# Bending rigidity of a Tersoff honeycomb sheet: predicting its response

A sheet bent to the principal curvatures $\kappa_1$ and $\kappa_2$ stores the energy per area

$$W=\tfrac12 D\,(\kappa_1+\kappa_2)^2+D_G\,\kappa_1\kappa_2 . \tag{1}$$

This defines the bending rigidity $D$ and the Gaussian modulus $D_G$. In which direction, and how far, does the bending energy move when one parameter or condition is changed? We derive both moduli for a model of graphene with a Tersoff potential, predict each response by reasoning, and then calculate it.

## The model

The sheet is static, and each atom interacts with its three nearest neighbours. Both sublattices lie on one smooth surface whose radii of curvature are much larger than the bond length $r$. Displacements within the surface are of second order in the curvature. The total energy is the sum over bonds of

$$V_{\rm bond}=A e^{-\lambda_1 r}-\tfrac12\,(b_{ij}+b_{ji})\,B e^{-\lambda_2 r},\qquad \lambda_1>\lambda_2 . \tag{2}$$

The bond order $b_{ij}=b(\zeta_{ij})$ depends on the angles $\theta_{ijk}$ between bond $ij$ and the two other bonds $ik$ at atom $i$:

$$b(\zeta)=\left[1+(\beta\zeta)^n\right]^{-1/(2n)},\qquad \zeta_{ij}=\sum_{k\ne j}g(\cos\theta_{ijk}),$$

$$g(\cos\theta)=1+\frac{c^2}{d^2}-\frac{c^2}{d^2+(\cos\theta-h)^2}.$$

The angular function $g$ has its minimum at $\cos\theta=h$. There is no dihedral term. The site energy of atom $i$ is half the sum of $Ae^{-\lambda_1 r}-b_{ij}Be^{-\lambda_2 r}$ over its three bonds, so the site energies add up to the total.

In the flat sheet each angle is 120°. Write $u=-\tfrac12-h$, and let primes denote derivatives with respect to $\cos\theta$ at that angle. The value and slope of $g$ are then

$$g_0=1+\frac{c^2u^2}{d^2(d^2+u^2)},\qquad g'=\frac{2c^2u}{(d^2+u^2)^2}.$$

With $b_0=b(2g_0)$, the condition $\partial V_{\rm bond}/\partial r=0$ gives the bond length $r_0$ and the attractive energy per bond, $Q=b_0Be^{-\lambda_2r_0}$:

$$r_0=\frac{\ln[\lambda_1A/(\lambda_2b_0B)]}{\lambda_1-\lambda_2},\qquad Q=b_0B\left(\frac{\lambda_2b_0B}{\lambda_1A}\right)^{m-1},\qquad m=\frac{\lambda_1}{\lambda_1-\lambda_2}. \tag{3}$$

## From curvature to rigidity

**Geometry.** Let $\mathbf e_1,\mathbf e_2,\mathbf e_3$ be the unit vectors along the bonds of one atom. The sum of the cosines of its three bond angles is

$$S=\tfrac12\left(|\mathbf e_1+\mathbf e_2+\mathbf e_3|^2-3\right).$$

A bond at azimuth $\varphi_j$ from the first principal direction follows the curvature $\kappa_1\cos^2\varphi_j+\kappa_2\sin^2\varphi_j$. To leading order, the component of $\mathbf e_j$ along the surface normal is $r/2$ times this curvature. For three azimuths 120° apart, $\cos^2\varphi_j$ and $\sin^2\varphi_j$ each sum to $3/2$, so the normal components add up to $\tfrac34r(\kappa_1+\kappa_2)$. The tangential sum is of second order and enters $S$ at fourth order. Hence

$$\Delta S=\tfrac{9}{32}\,r^2(\kappa_1+\kappa_2)^2 , \tag{4}$$

whatever the orientation of the lattice.

**Energy.** Each cosine changes at second order in the curvature, so the term linear in the cosines gives the whole second-order energy. Bond lengths also change at second order, but at $r_0$ this costs energy at fourth order. Each angle enters the two bonds that form it, so the energy per atom is $2\,(\partial V_{\rm bond}/\partial\cos\theta)\,\Delta S$. Dividing by the area per atom, $\Omega=3\sqrt3\,r^2/4$, and comparing with Eq. (1) gives

$$D=\frac{\sqrt3}{2}\left.\frac{\partial V_{\rm bond}}{\partial\cos\theta}\right|_{120^\circ},\qquad D_G=0 . \tag{5}$$

The derivative is taken with respect to **one** of the four angles adjoining the bond, with the other three fixed. If all four are varied together, the prefactor becomes $\sqrt3/8$.

For the Tersoff form, $db/d\zeta=-b_0p/(4g_0)$ in the flat sheet, with $p$ defined below. Equations (2) and (5) then give

$$D=\frac{\sqrt3}{16}\,Q\,p\,\frac{g'}{g_0},\qquad p=\frac{(2\beta g_0)^n}{1+(2\beta g_0)^n}. \tag{6}$$

## The reference sheet

The following parameters are assumed. All numerical results belong to this model and are not data for graphene.

| Parameter | Assumed value |
|---|---|
| $A$, $B$ | 1400 eV, 350 eV |
| $\lambda_1$, $\lambda_2$ | 3.5 Å⁻¹, 2.2 Å⁻¹ |
| $\beta$, $n$ | 1.5 × 10⁻⁷, 0.75 |
| $c$, $d$, $h$ | 40000, 4.5, −0.57 |

They give $r_0$ = 1.434 Å, $Q$ = 14.7 eV, $m$ = 2.69, $p$ = 0.0204 and $g'/g_0$ = 28.6, so that $D$ = 0.9291 eV. Draped over a rounded fin edge of radius 5 nm, the model sheet stores 18.6 meV/nm².

For a check that uses no expansion, roll the sheet into a tube with $N$ hexagons around it and all bonds of length $r$. One bond of each atom is parallel to the axis. The other two keep the axial component $r/2$ and span chords of length $\sqrt3\,r/2$, which fixes the radius at $R=\sqrt3\,r/[4\sin(\pi/2N)]$. Two angles stay at 120°, and the third has the cosine $-\tfrac12+9r^2/(32R^2)$. With $g_t$ the value of $g$ at this third angle, the site energy gives

$$D_{\rm tube}=\frac{2R^2}{\Omega}\,Be^{-\lambda_2r}\left[b(2g_0)-b(g_0+g_t)\right]. \tag{7}$$

For $N$ = 200, the radius is 7.91 nm and $D_{\rm tube}$ = 0.9295 eV.

For a parameter $y$, define the sensitivity $s_y=\partial\ln D/\partial\ln y$, with the bond length following Eq. (3). The linear estimate of a response is $\Delta D/D=s_y\,\Delta y/y$.

## Change 1: stronger attraction

**Reasoning.** The parameter $B$ enters Eq. (6) through $Q$ alone. Raising it strengthens the attraction directly and also shortens the bond, which strengthens the attraction further. Equation (3) combines both effects into $D\propto B^m$. Thus $s_B=m>1$, and the rigidity rises faster than $B$.

**Calculation.** Multiplying $B$ by 1.05 shortens the bond to 1.397 Å and raises $D$ to 1.06 eV.

## Change 2: a smaller lattice

**Reasoning.** Multiply $\lambda_1$ and $\lambda_2$ by one common factor. Equation (3) divides $r_0$ by that factor and leaves $m$ and $Q$ unchanged. At a given curvature, the energy per atom scales as $r_0^2$, and so does the area per atom. The rigidity should not move.

**Calculation.** A factor of 1.1 gives $r_0$ = 1.304 Å, and the tube again gives 0.9295 eV.

## Change 3: biaxial stretch

**Reasoning.** Hold all bonds at $r=(1+\varepsilon)r_0$, both in the flat sheet and after bending it into a cylinder, and count the area on the stretched sheet. The bond tension then does no work during bending, and Eq. (6) holds with $Q=b_0Be^{-\lambda_2r}$. The flat angles are still 120°, so $p$ and $g'/g_0$ are unchanged. Stretching weakens the attraction and therefore lowers this rigidity at fixed bond length:

$$D(\varepsilon)=D(0)\,e^{-\lambda_2r_0\varepsilon}.$$

The linear estimate is $\Delta D/D=-\lambda_2r_0\varepsilon$, with $\lambda_2r_0$ = 3.16.

**Calculation.** A strain $\varepsilon$ = 0.02 lowers $D$ to 0.872 eV.

## Change 4: a stronger angular term

**Reasoning.** Raising $\beta$ has two opposing effects. It increases $p$, with $\partial\ln p/\partial\ln\beta=n(1-p)$. It also lowers the bond order, with $\partial\ln b_0/\partial\ln\beta=-p/2$, and $Q\propto b_0^m$ falls with it. Together,

$$s_\beta=n(1-p)-\tfrac12mp .$$

The sheet stiffens if $p<2n/(2n+m)$. This threshold is 0.358, and the reference sheet lies below it, with $s_\beta$ = 0.707.

**Calculation.** Multiplying $\beta$ by 1.2 raises $D$ to 1.06 eV.

## Change 5: a different preferred angle

**Reasoning.** By Eq. (4), bending into a cylinder raises the sum of cosines, so it closes the bond angles on average. The reference $g$ has its minimum at 124.8°, and closing the angles moves them away from it. This is why $D$ is positive.

Making $h$ more negative increases $u$, which changes both $g_0$ and $g'$. In Eq. (6), $g_0$ appears in the product $\beta g_0$ and in the denominator, so

$$s_u=(s_\beta-1)\,\frac{ug'}{g_0}+\frac{ug''}{g'},\qquad \frac{ug''}{g'}=\frac{d^2-3u^2}{d^2+u^2}.$$

For $g_0\gg1$ and $u^2\ll d^2$, the function $g_0$ is proportional to $u^2$, and the two ratios become 2 and 1. This predicts $s_u\approx2s_\beta-1$ = 0.41, a rise that is slower than proportional to $u$.

**Calculation.** The full expression gives $s_u$ = 0.414. Moving $h$ to −0.58 takes $u$ from 0.07 to 0.08 and raises $D$ to 0.981 eV.

Moving $h$ the other way reaches $u=0$ at $h=-\tfrac12$. There the slope $g'$ vanishes and $D=0$, although $g''$ is positive. Since $g_0$ is even in $u$ and $g'$ is odd, reversing the sign of $u$ reverses the sign of $D$. At $h$ = −0.43 the tube gives −0.929 eV: bending releases energy, and the flat sheet is unstable.

The plot below shows $D$ against $h$ from Eq. (6) and from the tube with $N$ = 200, with the other parameters fixed and the bond length following Eq. (3). The two curves nearly coincide, passing steeply through zero at $h=-\tfrac12$ and levelling off as $h$ becomes more negative. The linear estimate is the tangent at the reference value $h$ = −0.57, and it misses both the levelling off and the change of sign at $h=-\tfrac12$.

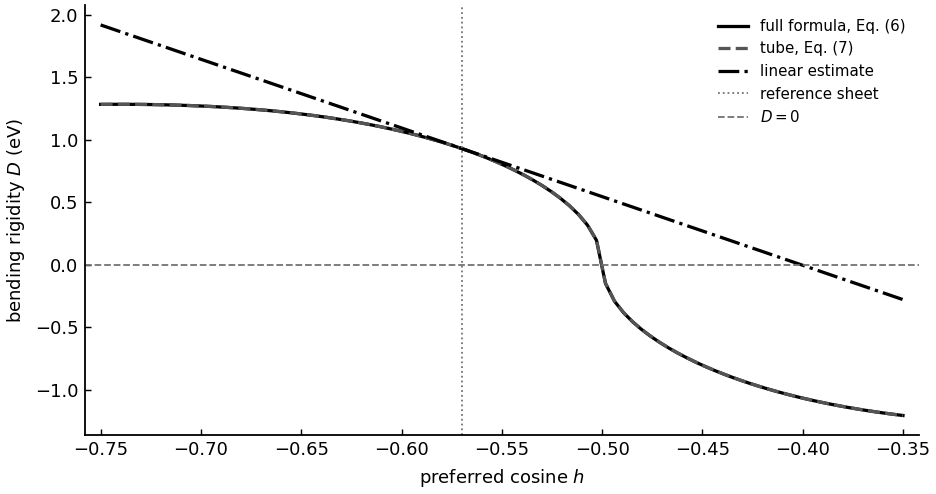

## Change 6: a more sharply curved angular function

**Reasoning.** Add $\tfrac12K(\cos\theta+\tfrac12)^2$ to $g$. This raises $g''$ by $K$ and leaves $g_0$ and $g'$ as they were. Equation (6) does not contain $g''$, so $D$ should stay the same.

An in-plane distortion does respond. Turning one bond within the plane by a small angle $\delta$ changes two cosines at first order, by $\pm\sqrt3\,\delta/2$. The new term then adds $3QpK\delta^2/(16g_0)$ to the site energy.

**Calculation.** Take $K$ equal to 9 times the original $g''$. For $\delta$ = 0.002 rad, the predicted addition is 0.827 meV. The full site energy of the distortion rises from 0.0835 meV to 0.910 meV, a factor of 10.9.

By contrast, $D_{\rm tube}$ rises by 0.59 %. On a tube with twice as many hexagons around it, the rise is 0.15 %, about a quarter as much. This remainder scales as $1/R^2$, so it is a fourth-order energy and makes no contribution to $D$.

## Change 7: a dome or a saddle

**Reasoning.** With $D_G=0$, the energy depends on the sum of the curvatures. A dome with $\kappa_1=\kappa_2=\kappa$ should cost four times as much as a cylinder of curvature $\kappa$. A saddle with $\kappa_1=-\kappa_2$ should cost nothing at second order, because the normal components of the three bond vectors cancel.

**Calculation.** Place an atom at the origin of the surface $z=\tfrac12(\kappa_1x^2+\kappa_2y^2)$. Put its neighbours on the surface at the projected distance $r_0$, one of them along $x$, and evaluate the full site energy for $\kappa$ = 0.1 nm⁻¹.

| Shape | $\Omega W$ from Eq. (1), meV | Change of site energy, meV |
|---|---|---|
| Cylinder | 0.124 | 0.124 |
| Dome | 0.496 | 0.497 |
| Saddle | 0 | 2.5 × 10⁻⁵ |

Halving $\kappa$ divides the saddle energy by 16.0, which identifies it as a fourth-order term.

## Change 8: a dihedral term

**Reasoning.** Give each chain of three consecutive bonds within a hexagon the energy $\tfrac12T\omega^2$, where $\omega$ is its dihedral angle and $T>0$. Choose local axes with the middle bond along $x$, centred on the origin. The end atoms then lie at $x=\pm r$, $y=\sqrt3\,r/2$.

Their heights differ through the twist part $\tau xy$ of the surface, where $\tau=(\kappa_2-\kappa_1)\sin\varphi\cos\varphi$ and $\varphi$ is the azimuth of the middle bond. Their slopes $z/y$ therefore differ by $\omega=2r\tau$. There are three chains per atom, one for each bond direction, and $\sin^2\varphi\cos^2\varphi$ sums to $3/8$ over these directions. The added energy per area is $T(\kappa_1-\kappa_2)^2/\sqrt3$. Using $(\kappa_1-\kappa_2)^2=(\kappa_1+\kappa_2)^2-4\kappa_1\kappa_2$ gives

$$\Delta D=\frac{2T}{\sqrt3},\qquad D_G=-\frac{4T}{\sqrt3}.$$

The cylinder becomes stiffer, the dome is unaffected, and the saddle now costs energy at second order.

**Calculation.** An assumed $T$ = 0.1 eV raises $D$ to 1.04 eV and gives $D_G$ = −0.231 eV.

## The responses side by side

Each entry is the change of rigidity in percent. The tube column compares Eq. (7) with its own reference value. In the last row it includes the energy of the dihedral angles found from the tube's coordinates.

| Change | Linear estimate | Full formula | Tube |
|---|---|---|---|
| $B$ times 1.05 | 13.5 | 14.0 | 14.0 |
| $\lambda_1$ and $\lambda_2$ times 1.1 | 0 | 0 | 0 |
| Stretch $\varepsilon$ = 0.02 | -6.3 | -6.1 | -6.1 |
| $\beta$ times 1.2 | 14.1 | 13.7 | 13.7 |
| $h$ moved to −0.58 | 5.9 | 5.6 | 5.5 |
| $g''$ times 10 | 0 | 0 | 0.6 |
| Dihedral term, $T$ = 0.1 eV | 12.4 | 12.4 | 12.4 |